# Step and peak of the exact Kohn-Sham potential in a stretched bond

When a polar bond is stretched until one electron sits on each fragment, the exact Kohn-Sham potential develops two features between and around the fragments: a plateau that raises the more tightly binding site, and a peak in the bond. Both follow from the density alone. This derivation obtains their heights, positions and widths, and evaluates them for a model of the valence pair of stretched LiH.

## 1. Premises and conventions

Equations are in Hartree atomic units: $\hbar=m_e=e=1$, with energies in hartree (Ha) and lengths in bohr. The premises are:

1. Two electrons form a spin singlet. Site A has ionisation energy $I_A$, site B has $I_B$, and $I_A\ge I_B$. Thus A binds more tightly.
2. Each isolated site holds one electron in a real, positive, normalised orbital that obeys
$$-\tfrac12\nabla^2\phi_j+v_j\phi_j=-I_j\phi_j,\qquad j=A,B,$$
where $v_j$ vanishes far from site $j$.
3. The stretched pair has the Heitler-London wavefunction, with one electron on each site:
$$\Psi=\frac{\phi_A(1)\phi_B(2)+\phi_B(1)\phi_A(2)}{\sqrt{2(1+S^2)}},\qquad S=\int\phi_A\phi_B .$$
4. The Kohn-Sham potential $v_s$ is zero at infinity.

Integrating $2|\Psi|^2$ over one electron gives the density
$$n=\frac{\phi_A^2+\phi_B^2+2S\,\phi_A\phi_B}{1+S^2}.$$
In the stretched limit $S\to0$ this becomes
$$n=n_A+n_B,\qquad n_j=\phi_j^2 .$$
Sections 2 to 7 use this sum. Section 8 restores the overlap at the peak.

## 2. Inverting the Kohn-Sham equation

In a two-electron singlet, both Kohn-Sham electrons occupy one spatial orbital $\varphi$, so $n=2\varphi^2$. The positive choice is $\varphi=\sqrt{n/2}$. It has no nodes, so it is the lowest state of the potential that it solves. Its equation is
$$-\tfrac12\nabla^2\varphi+v_s\varphi=\varepsilon\varphi .$$
Dividing by $\varphi$ and cancelling the constant factor $1/\sqrt2$ gives
$$v_s=\frac{\nabla^2\sqrt n}{2\sqrt n}+\varepsilon .$$
The density therefore fixes $v_s$ up to the constant $\varepsilon$, which premise 4 determines.

## 3. The potential of a sum of two densities

Differentiating $\sqrt n$ twice gives
$$\frac{\nabla^2\sqrt n}{2\sqrt n}=\frac{\nabla^2 n}{4n}-\frac{|\nabla n|^2}{8n^2}.$$

Define the density fractions $w_j=n_j/n$, which add to 1, and the logarithmic gradients $\mathbf u_j=\nabla\phi_j/\phi_j$. Since $n_j=\phi_j^2$,
$$\nabla n=2n\sum_j w_j\mathbf u_j,\qquad
\nabla^2 n=2n\sum_j w_j\left(|\mathbf u_j|^2+\frac{\nabla^2\phi_j}{\phi_j}\right).$$
Substitution gives
$$\frac{\nabla^2\sqrt n}{2\sqrt n}=\sum_j w_j\frac{\nabla^2\phi_j}{2\phi_j}
+\frac12\left[\sum_j w_j|\mathbf u_j|^2-\Big|\sum_j w_j\mathbf u_j\Big|^2\right].$$

The bracket is the variance of a quantity that takes the value $\mathbf u_A$ with weight $w_A$ and $\mathbf u_B$ with weight $w_B$. For two values the variance is $w_Aw_B|\mathbf u_A-\mathbf u_B|^2$. The site equations supply $\nabla^2\phi_j/(2\phi_j)=v_j+I_j$. Hence
$$v_s=w_A(v_A+I_A)+w_B(v_B+I_B)+\tfrac12w_Aw_B|\mathbf u_A-\mathbf u_B|^2+\varepsilon .$$

The terms in $I_j$ make the step: they switch from one ionisation energy to the other as the dominant density changes. The variance term makes the peak: it needs both densities at the same point, and it is large when they decay in opposite directions.

## 4. A bond model with explicit tails

To obtain positions and widths as well as heights, take one dimension, with A at $x=0$ and B at $x=R$. Let each site be an attractive delta well:
$$v_A=-a\,\delta(x),\qquad v_B=-b\,\delta(x-R),\qquad a=\sqrt{2I_A},\quad b=\sqrt{2I_B}.$$
The normalised orbitals are
$$\phi_A=\sqrt a\,e^{-a|x|},\qquad \phi_B=\sqrt b\,e^{-b|x-R|}.$$
Away from the site, $\phi_A''=a^2\phi_A$, which gives the energy $-a^2/2=-I_A$. At the site, the slope of $\phi_A$ jumps by $-2a\phi_A(0)$, which is the jump that the well requires. The same holds for B.

**The constant.** Let $I_A>I_B$, so that $a>b$. Far from both sites, on either side, $n_B$ decays more slowly than $n_A$. Therefore $w_B\to1$ and $w_A\to0$, and the result of Section 3 tends to $I_B+\varepsilon$. Premise 4 requires this to vanish:
$$\varepsilon=-I_B .$$
For $I_A=I_B$, the outer logarithmic gradients are equal and the variance term is zero there, so the same value follows.

**Between the sites.** For $0<x<R$ the wells contribute nothing, $u_A=-a$ and $u_B=+b$. Therefore
$$v_s=(I_A-I_B)\,w_A+\tfrac12(a+b)^2w_Aw_B .$$

The two densities are equal where $a\,e^{-2ax}=b\,e^{-2b(R-x)}$. Taking logarithms gives
$$x_c=\frac{2bR+\ln(a/b)}{2(a+b)} .$$
With $\xi=(a+b)(x-x_c)$, the density ratio is $n_B/n_A=e^{2\xi}$, so
$$w_A=\tfrac12(1-\tanh\xi),\qquad w_Aw_B=\tfrac14\,\mathrm{sech}^2\xi .$$
The potential in the bond is then
$$\boxed{\,v_s=\frac{I_A-I_B}{2}\,(1-\tanh\xi)+\frac{\left(\sqrt{2I_A}+\sqrt{2I_B}\right)^2}{8}\,\mathrm{sech}^2\xi\,}$$

## 5. Reading the step and the peak

**Step.** On the A side of the crossing, $\xi\to-\infty$ and $v_s\to I_A-I_B$. On the B side, $\xi\to+\infty$ and $v_s\to0$. The step height is $I_A-I_B$, and the raised side belongs to the more tightly binding site.

**Peak above the step.** The second term is largest at $\xi=0$, where it equals
$$P=\frac{(a+b)^2}{8}=\frac{\left(\sqrt{I_A}+\sqrt{I_B}\right)^2}{4}.$$
This height is measured from the smooth step, which at $x_c$ has the value $(I_A-I_B)/2$. The last form holds in any energy unit. The full width at half height of this term follows from $\cosh\xi=\sqrt2$, or $|\xi|=\ln(1+\sqrt2)$:
$$\Delta x=\frac{2\ln(1+\sqrt2)}{a+b}.$$
Neither $P$ nor $\Delta x$ depends on $R$.

**Highest point of the whole potential.** On a polar bond, the sloping step moves the maximum of $v_s$ away from $x_c$. Write $w=w_A$ and set the derivative with respect to $w$ to zero:
$$\frac{a^2-b^2}{2}+\frac{(a+b)^2}{2}(1-2w)=0\quad\Longrightarrow\quad w=\frac{a}{a+b}.$$
The second derivative is $-(a+b)^2$, so this is a maximum. Inserting it gives
$$v_{\max}=\frac{(a^2-b^2)a}{2(a+b)}+\frac{ab}{2}=\frac{a(a-b)+ab}{2}=\frac{a^2}{2}=I_A .$$
The summit thus stands $I_A$ above the floor on the B side and $I_B$ above the plateau on the A side. At this point $n_B/n_A=b/a$, which means $e^{-ax}=e^{-b(R-x)}$, so its position is
$$x_m=\frac{bR}{a+b}.$$

**Equal sites: H₂.** The general result of Section 3 also covers two three-dimensional hydrogen atoms with fixed nuclei. There $\phi_j\propto e^{-r_j}$, $v_j=-1/r_j$ and $I_j=\tfrac12$ Ha. At the bond midpoint, $w_A=w_B=\tfrac12$ and the logarithmic gradients are opposite unit vectors. Therefore
$$v_s(\text{midpoint})=-\frac2R+\frac12\ \text{Ha}.$$
As $R\to\infty$ this tends to $\tfrac12$ Ha, or 13.6 eV, in agreement with $P$ for $a=b=1$.

## 6. Where the plateau ends

The step cannot extend to infinity on the A side, because $v_s$ must return to zero. For $x<0$ both densities fall in the same direction, with $u_A=a$ and $u_B=b$, so
$$v_s=(I_A-I_B)\,w_A+\tfrac12(a-b)^2w_Aw_B .$$
The derivative with respect to $w_A$ is
$$\frac{a^2-b^2}{2}+\frac{(a-b)^2}{2}(1-2w_A)\ \ge\ \frac{a^2-b^2}{2}-\frac{(a-b)^2}{2}=b(a-b)>0 .$$
The potential therefore falls steadily as $w_A$ falls, and this outer edge has no peak. Its position $x=-s$ is where the densities are equal again:
$$a\,e^{-2as}=b\,e^{-2b(R+s)}\quad\Longrightarrow\quad s=\frac{2bR+\ln(a/b)}{2(a-b)} .$$
The plateau reaches from $-s$ to $x_c$. Both distances grow in proportion to $R$ at large $R$, so the plateau surrounds site A and widens as the bond is stretched.

## 7. What the step does, and why LDA misses it

**Level alignment.** Near site A in the stretched limit, $w_A\to1$ and
$$v_s\to v_A+(I_A-I_B).$$
A constant shift leaves $\phi_A$ unchanged and moves its energy from $-I_A$ to
$$-I_A+(I_A-I_B)=-I_B .$$
Near site B, $v_s\to v_B$, and the local level is also $-I_B$. The step aligns the two levels, so one doubly occupied orbital can place one electron on each site. For engineers, this resembles a band offset that lines up two wells, with the difference that here the offset is created by exchange and correlation, as the next argument shows.

**Comparison with LDA.** Split the potential as $v_s=v_{\rm ext}+v_H+v_{xc}$, with $v_{\rm ext}=v_A+v_B$. Assume that the electron-electron interaction is finite at every separation and tends to zero at large separation. Choose a point $x_2=x_c+d$ on the B side, where $d\to\infty$ but $d/R\to0$.

Between the sites $n''>0$, so the density has one minimum there and rises towards both sites. Hence a point $x_1$ on the A side has the same density as $x_2$. Equating the dominant tails shows that $(x_c-x_1)/d\to b/a$. Both points therefore move infinitely far from $x_c$ on the scale of the peak, and infinitely far from both sites. There $v_{\rm ext}$ is zero and $v_H$ tends to zero, which leaves
$$v_{xc}(x_1)-v_{xc}(x_2)\to I_A-I_B .$$
In the local density approximation, $v_{xc}(x)$ is a function of $n(x)$ alone. Equal densities then give equal potentials, and this difference is zero. For $I_A>I_B$, no choice of that function can reproduce the step.

## 8. Overlap at finite separation

Restore the term $2S\phi_A\phi_B$ in the Heitler-London density and evaluate the potential at $x_c$, where $\phi_A=\phi_B$. The common factor $1/(1+S^2)$ cancels in the inversion formula. In units of $\phi_A^2(x_c)$, the remaining density and its derivatives are
$$n=2(1+S),\quad n'=2(b-a)(1+S),\quad n''=4(a^2+b^2)+2S(b-a)^2 .$$
For $a>b$ the far tails are still governed by $\phi_B^2$, so $\varepsilon=-I_B$ remains valid. Inserting these expressions gives
$$v_s(x_c)=\frac{I_A-I_B}{2}+P\,\frac{1-S}{1+S}.$$
Overlap lowers the peak contribution, and the result of Section 5 returns as $S\to0$. For the delta wells, integration over the three regions $x<0$, $0<x<R$ and $x>R$ gives
$$S=\sqrt{ab}\left[\frac{e^{-bR}+e^{-aR}}{a+b}+\frac{e^{-bR}-e^{-aR}}{a-b}\right].$$

## 9. Numerical illustration: a stretched LiH valence pair

Represent the valence pair of LiH by the one-dimensional model. Site A stands for hydrogen, with an assumed ionisation energy of 13.6 eV. Site B stands for lithium with its core left out, with an assumed ionisation energy of 5.4 eV. The separation is set to 0.8 nm. The results below belong to this model.

In laboratory units the decay constants are $a=\sqrt{2m_eI_A}/\hbar$ and $b=\sqrt{2m_eI_B}/\hbar$, or 18.9 nm⁻¹ and 11.9 nm⁻¹. The formulas above then give:

| Quantity | Formula | Value |
|---|---|---|
| Step height | $I_A-I_B$ | 8.20 eV |
| Peak above the smooth step | $P$ | 9.03 eV |
| Potential at the density crossing | $(I_A-I_B)/2+P$ | 13.1 eV |
| Summit above the lithium-side floor | $I_A$ | 13.6 eV |
| Summit above the hydrogen-side plateau | $I_B$ | 5.4 eV |
| Density crossing, from hydrogen | $x_c$ | 0.317 nm |
| Summit, from hydrogen | $x_m$ | 0.309 nm |
| Width of the peak term | $\Delta x$ | 0.0572 nm |
| Outer plateau edge, beyond hydrogen | $s$ | 1.40 nm |

The overlap is $S=$ 1.92 × 10⁻⁴. By Section 8 it lowers the potential at the crossing by $2PS/(1+S)$, or 3.47 meV.

The hydrogen site is therefore raised by 8.20 eV, which brings its local level from −13.6 eV to −5.4 eV, equal to the lithium level. A peak term of height 9.03 eV separates the two aligned sites.

From the raised plateau on the hydrogen side, $v_s$ climbs to a summit of 13.6 eV just before the density crossing $x_c$, then drops to zero on the lithium side. The curves show the boxed result of Section 4 and its two terms in the middle of the bond, without the overlap correction, for $I_A=$ 13.6 eV, $I_B=$ 5.4 eV and a separation of 0.8 nm. The peak term alone is symmetric about $x_c$, and the sloping step term shifts the summit towards hydrogen.

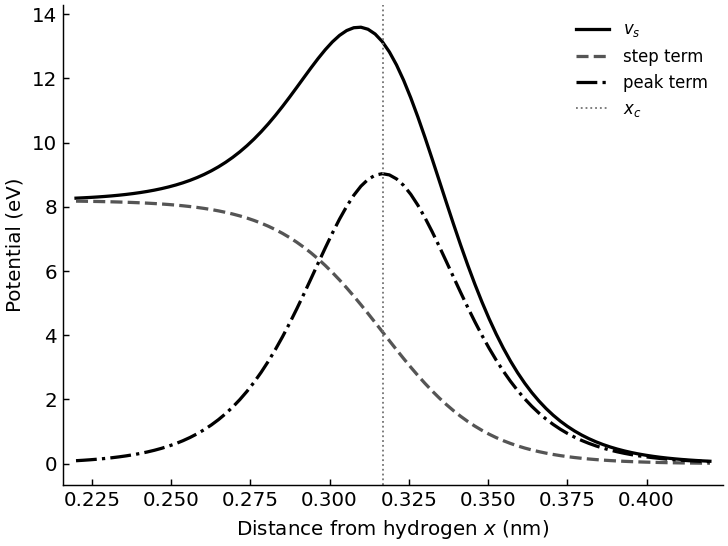

